# Triethylgallium: inferring the crossover between β-hydride elimination and homolysis

## Model and conventions

In the model used on this page, triethylgallium (TEGa) loses its first ethyl group through two parallel channels, β-hydride elimination (subscript $\beta$) and homolysis of a Ga–C bond (subscript $h$):

$$\mathrm{Ga(C_2H_5)_3}\xrightarrow{k_\beta}\mathrm{HGa(C_2H_5)_2}+\mathrm{C_2H_4},$$

$$\mathrm{Ga(C_2H_5)_3}\xrightarrow{k_h}{}^{\bullet}\mathrm{Ga(C_2H_5)_2}+{}^{\bullet}\mathrm{C_2H_5}.$$

We infer from flow-tube readings the Arrhenius parameters of both channels, the temperature $T^*$ at which their rates are equal, and the uncertainties of these quantities. The premises are:

1. Both channels are irreversible and first order, with $k_j=A_j\exp(-E_j/RT)$ for $j=\beta,h$. The parameters $A_j$ and $E_j$ do not depend on temperature or pressure over the range of the data.
2. Dilute TEGa passes through an isothermal tube in plug flow with residence time $\tau$. Nothing reacts on the wall.
3. Each elimination is counted as one ethene molecule and each homolysis as one ethyl radical. Later reactions of the fragments change neither count.

Activation energies are molar, $R$ is the gas constant and $T$ is the absolute temperature. The logarithm of a rate constant or prefactor refers to its value in s⁻¹. Every ± denotes one standard deviation.

## The data

Each of the $N=6$ runs gives two readings: the fraction $\phi$ of TEGa that survives, and the ratio $\rho$ of ethyl radicals to ethene formed. The values were made for this exercise and are rounded as data are. Everything inferred from them belongs to the model and is not a measured property of TEGa.

| $T$ (K) | $\tau$ (s) | $\phi$ | $\rho$ |
|---|---|---|---|
| 640 | 8.0 | 0.403 | 0.331 |
| 660 | 3.0 | 0.382 | 0.431 |
| 680 | 1.2 | 0.379 | 0.611 |
| 700 | 0.50 | 0.348 | 0.771 |
| 720 | 0.20 | 0.377 | 1.05 |
| 740 | 0.080 | 0.388 | 1.29 |

The errors, rounding included, are taken as independent and Gaussian with zero mean. Their standard deviations are $\sigma_\phi$ = 0.008 for $\phi$ and $\sigma$ = 0.03 for $\ln\rho$. Residence times are taken as free of error, and so are temperatures until the last section.

## Step 1: from readings to rate constants

Let $k=k_\beta+k_h$. The surviving fraction obeys $d\phi/dt=-k\phi$, so it is $e^{-kt}$ after a time $t$. The yield of channel $j$ per entering molecule is

$$Y_j=\int_0^\tau k_j e^{-kt}\,dt=\frac{k_j}{k}\left(1-e^{-k\tau}\right).$$

The conversion factor cancels in the ratio, leaving $\rho=Y_h/Y_\beta=k_h/k_\beta$ at any residence time. The two readings of a run therefore fix both rate constants:

$$k=-\frac{\ln\phi}{\tau},\qquad k_\beta=\frac{k}{1+\rho},\qquad k_h=\frac{k\rho}{1+\rho}.\tag{1}$$

## Step 2: the crossover condition

Define $x=1/T$, $y=\ln\rho$, $L=\ln(A_h/A_\beta)$ and $\theta=(E_h-E_\beta)/R$. Dividing the two Arrhenius laws gives a straight line,

$$y=L-\theta x.\tag{2}$$

Both channels consume the same reactant, so their rates are equal where $k_h=k_\beta$, that is, where $y=0$:

$$T^*=\frac{\theta}{L}=\frac{E_h-E_\beta}{R\ln(A_h/A_\beta)}.\tag{3}$$

This is a finite, positive temperature when $\theta$ and $L$ are nonzero and have the same sign. Equation (2) can then be written $y=L(1-T^*/T)$. For $E_h>E_\beta$ and $A_h>A_\beta$, $y$ is negative below $T^*$ and positive above it: elimination is the faster channel below the crossover and homolysis above it. If both inequalities are reversed, so is the order of the channels. If $E_h>E_\beta$ but $A_h\le A_\beta$, elimination is faster at every temperature.

Since $L$ and $\theta$ follow from $\rho(T)$, neither $\phi$ nor $\tau$ enters the crossover temperature.

## Step 3: fitting the line

All $y_i$ have the same variance, so we minimise the unweighted sum $\sum_i(y_i-L+\theta x_i)^2$. Bars denote means over the runs. With

$$S_{xx}=\sum_i(x_i-\bar x)^2,\qquad w_i=\frac{x_i-\bar x}{S_{xx}},$$

setting the derivatives with respect to $L$ and $\theta$ to zero gives

$$\theta=-\sum_i w_iy_i,\qquad L=\bar y+\theta\bar x.\tag{4}$$

The data yield $\bar x$ = 0.0014528 K⁻¹, $S_{xx}$ = 3.120 × 10⁻⁸ K⁻² and $\bar y$ = −0.3994. Hence $\theta$ = 6573 K and $L$ = 9.150. Both are positive, so elimination is the low-temperature channel, and equation (3) gives $T^*$ = 718.4 K, inside the range of the runs.

Temperature runs along the horizontal axis of the figure, which compares the six readings of $\rho$, on a logarithmic scale, with the fitted ratio $\exp(L-\theta/T)$ for $\theta$ = 6573 K and $L$ = 9.150. The curve rises through $\rho=1$ at $T^*$ = 718.4 K. Elimination is the faster channel in the four runs below this temperature, and homolysis in the two above it.

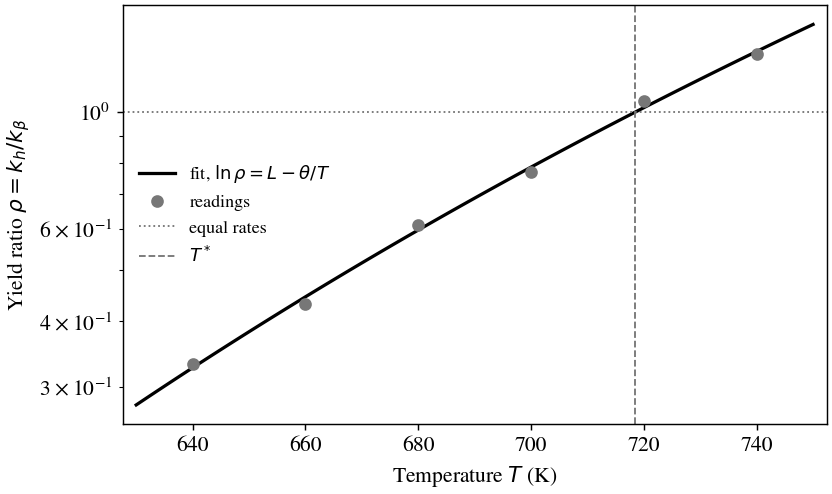

Under our premises, $\chi^2=\sum_i(y_i-L+\theta x_i)^2/\sigma^2$ follows a chi-square distribution with $N-2=4$ degrees of freedom, whose mean is 4 and whose standard deviation is $\sqrt8$. The fit gives $\chi^2$ = 3.5, within one standard deviation of that mean.

## Step 4: random error of the crossover

Let $\eta_i$ be the error of $y_i$. It produces the errors $\delta\bar y=\sum_i\eta_i/N$ and $\delta\theta=-\sum_iw_i\eta_i$. Because $\sum_iw_i=0$ and $\sum_iw_i^2=1/S_{xx}$, these two are uncorrelated, with variances $\sigma^2/N$ and $\sigma^2/S_{xx}$. Equation (4) then gives

$$\sigma_\theta^2=\frac{\sigma^2}{S_{xx}},\qquad \sigma_L^2=\sigma^2\left(\frac1N+\frac{\bar x^2}{S_{xx}}\right),\qquad \operatorname{cov}(L,\theta)=\frac{\bar x\sigma^2}{S_{xx}}.\tag{5}$$

Thus $E_h-E_\beta$ = 54.6 ± 1.4 kJ/mol and $L$ = 9.15 ± 0.25.

To propagate the errors to the crossover, write it in the uncorrelated variables: $x^*=1/T^*=\bar x+d^*$, with $d^*=\bar y/\theta$. To first order in the errors,

$$\delta x^*=\frac{\delta\bar y-d^*\delta\theta}{\theta}=\frac1\theta\sum_i a_i\eta_i,\qquad a_i=\frac1N+d^*w_i.\tag{6}$$

The weights satisfy $\sum_ia_i=1$ and $\sum_ia_i^2=1/N+d^{*2}/S_{xx}$. With $\delta T^*=-T^{*2}\delta x^*$ we obtain

$$\sigma_{T^*}=\frac{T^{*2}\sigma}{\theta}\sqrt{\frac1N+\frac{(x^*-\bar x)^2}{S_{xx}}}.\tag{7}$$

The result is **$T^*$ = 718.4 ± 1.3 K**. The first term under the root comes from the height of the fitted line. The second comes from its slope, acting over the distance between the centre of the data and the crossover. Six runs centred so that $\bar x=x^*$ would remove the second term and give 0.96 K.

### Why the covariance is needed

Propagating the errors through $T^*=\theta/L$ directly gives an equivalent form of equation (7):

$$\left(\frac{\sigma_{T^*}}{T^*}\right)^2=\left(\frac{\sigma_\theta}{\theta}\right)^2+\left(\frac{\sigma_L}{L}\right)^2-2r\,\frac{\sigma_\theta\sigma_L}{\theta L},\qquad r=\frac{\bar x}{\sqrt{\bar x^2+S_{xx}/N}}.$$

Here $r$ is the correlation coefficient of $L$ and $\theta$ from equation (5), equal to 0.9988. An error that raises $\theta$ raises $L$ with it, and the two changes offset each other in the quotient. Dropping the last term would give 27 K, which is 21 times the correct uncertainty.

### An interval without linearisation

At $x=\bar x+d$ the fitted line has the value $\bar y-\theta d$, with variance $\sigma^2(1/N+d^2/S_{xx})$. At the true crossover this value is Gaussian with zero mean. The values of $d$ that satisfy

$$(\bar y-\theta d)^2\le\sigma^2\left(\frac1N+\frac{d^2}{S_{xx}}\right)$$

therefore form a confidence set with the coverage of one standard deviation. For $D=\theta^2-\sigma_\theta^2>0$ the set is a bounded interval, with ends

$$d_\pm=\frac{\bar y\theta\pm\sigma\sqrt{\bar y^2/S_{xx}+D/N}}{D}.$$

Converting with $T=1/(\bar x+d_\pm)$ gives 717.1 K to 719.6 K. The half-width agrees with equation (7) to better than 1 %.

## Step 5: the four Arrhenius parameters

The separate channels need the survival readings as well. From equation (1), the first-order error of $\ln k$ and its standard deviation are

$$\varepsilon=\frac{\delta\phi}{\phi\ln\phi},\qquad \sigma_k=\frac{\sigma_\phi}{\phi\,\lvert\ln\phi\rvert}.$$

The denominator of $\sigma_k$ is largest at $\phi=1/e$, so at fixed $\sigma_\phi$ a run determines $\ln k$ best when $k\tau=1$. The six runs give:

| $T$ (K) | $k_\beta$ (s⁻¹) | $k_h$ (s⁻¹) | $\sigma_k$ |
|---|---|---|---|
| 640 | 0.0854 | 0.0283 | 0.0218 |
| 660 | 0.224 | 0.0966 | 0.0218 |
| 680 | 0.502 | 0.307 | 0.0218 |
| 700 | 1.19 | 0.919 | 0.0218 |
| 720 | 2.38 | 2.50 | 0.0218 |
| 740 | 5.17 | 6.67 | 0.0218 |

Let $p=\rho/(1+\rho)$ be the share of homolysis. Differentiating equation (1) gives

$$\delta\ln k_\beta=\varepsilon-p\eta,\qquad \delta\ln k_h=\varepsilon+(1-p)\eta.$$

The variances in a run are $V_\beta=\sigma_k^2+p^2\sigma^2$ and $V_h=\sigma_k^2+(1-p)^2\sigma^2$. We fit each $\ln k_j$ against $x$ with the unweighted formulas (4). With $c_i=1/N-\bar xw_i$,

$$E_j=-R\sum_iw_i\ln k_{j,i},\qquad \ln A_j=\sum_ic_i\ln k_{j,i},$$

$$\sigma^2(E_j)=R^2\sum_iw_i^2V_{j,i},\qquad \sigma^2(\ln A_j)=\sum_ic_i^2V_{j,i}.$$

| Channel | $E_j$ (kJ/mol) | $\ln A_j$ | $A_j$ (s⁻¹) |
|---|---|---|---|
| Elimination | 160.3 ± 1.2 | 27.69 ± 0.21 | 1.1 × 10¹² |
| Homolysis | 215.0 ± 1.3 | 36.84 ± 0.23 | 1.0 × 10¹⁶ |

The two fits are linear and use the same weights, so their differences reproduce $R\theta$ and $L$, and the errors $\varepsilon_i$ cancel from those differences. At the crossover each channel has the rate constant 2.33 s⁻¹. Putting the four parameters back into $\phi=e^{-k\tau}$ reproduces the six survival readings with a largest deviation of 0.0094, less than $2\sigma_\phi$.

## Step 6: errors shared by all runs

Equation (7) rests on independent errors. We now consider three shared errors, one at a time, each with an assumed size.

**Detector calibration.** Suppose every reading of $\rho$ is $g$ times the true ratio. The correction subtracts $\ln g$ from every $y_i$. It lowers $L$ by $\ln g$ and leaves $\theta$ and all residuals unchanged, so $\chi^2$ cannot reveal this error. The corrected crossover $T_g$ obeys

$$\frac1{T_g}=\frac1{T^*}-\frac{\ln g}{\theta}.$$

For an assumed $g$ = 1.1, $T_g$ = 725.9 K, higher by 7.6 K. The correction contains no factor that falls with $N$, so further runs do not average it away.

**Thermometer offset.** Suppose the gas is hotter than recorded by $\Delta T$ in every run. To first order the correction is $\delta x_i=-x_i^2\Delta T$. A point on the line that is moved by $\delta x_i$ at fixed $y_i$ ends up $\theta\,\delta x_i$ above the line. For data on the line, equation (6) therefore applies with $\eta_i=\theta\,\delta x_i$:

$$\delta T^*=\Delta T\;T^{*2}\sum_ia_ix_i^2.$$

The factor multiplying $\Delta T$ is 1.0005 for these runs. Refitting the tabulated readings with an assumed $\Delta T$ = 5 K raises the crossover by 5.00 K, in agreement with this formula.

**Ethyl radicals counted as ethene.** Relax premise 3 by letting a fixed fraction $f$ of the ethyl radicals turn into ethene before they are counted. The reading is then $\rho'=(1-f)Y_h/(Y_\beta+fY_h)$, so that

$$\rho'=\frac{(1-f)\rho}{1+f\rho},\qquad \rho=\frac{\rho'}{1-f-f\rho'}.$$

For $0<f<1/2$ the reading reaches unity at $\rho=1/(1-2f)>1$, so the apparent crossover lies above the true one. For $f\ge1/2$ the reading stays below unity even where homolysis is the faster channel. Correcting each tabulated ratio with an assumed $f$ = 0.05 and refitting gives a crossover of 710.4 K, lower by 8.0 K. The refit has $\chi^2$ = 3.9, again within one standard deviation of the expected mean, so this test accepts both $f=0$ and the assumed value.

At the assumed sizes, each of the three shared errors moves the crossover by more than $3\sigma_{T^*}$. The uncertainty of 1.3 K thus applies under premises 1 to 3, with a calibrated yield ratio and correct temperatures.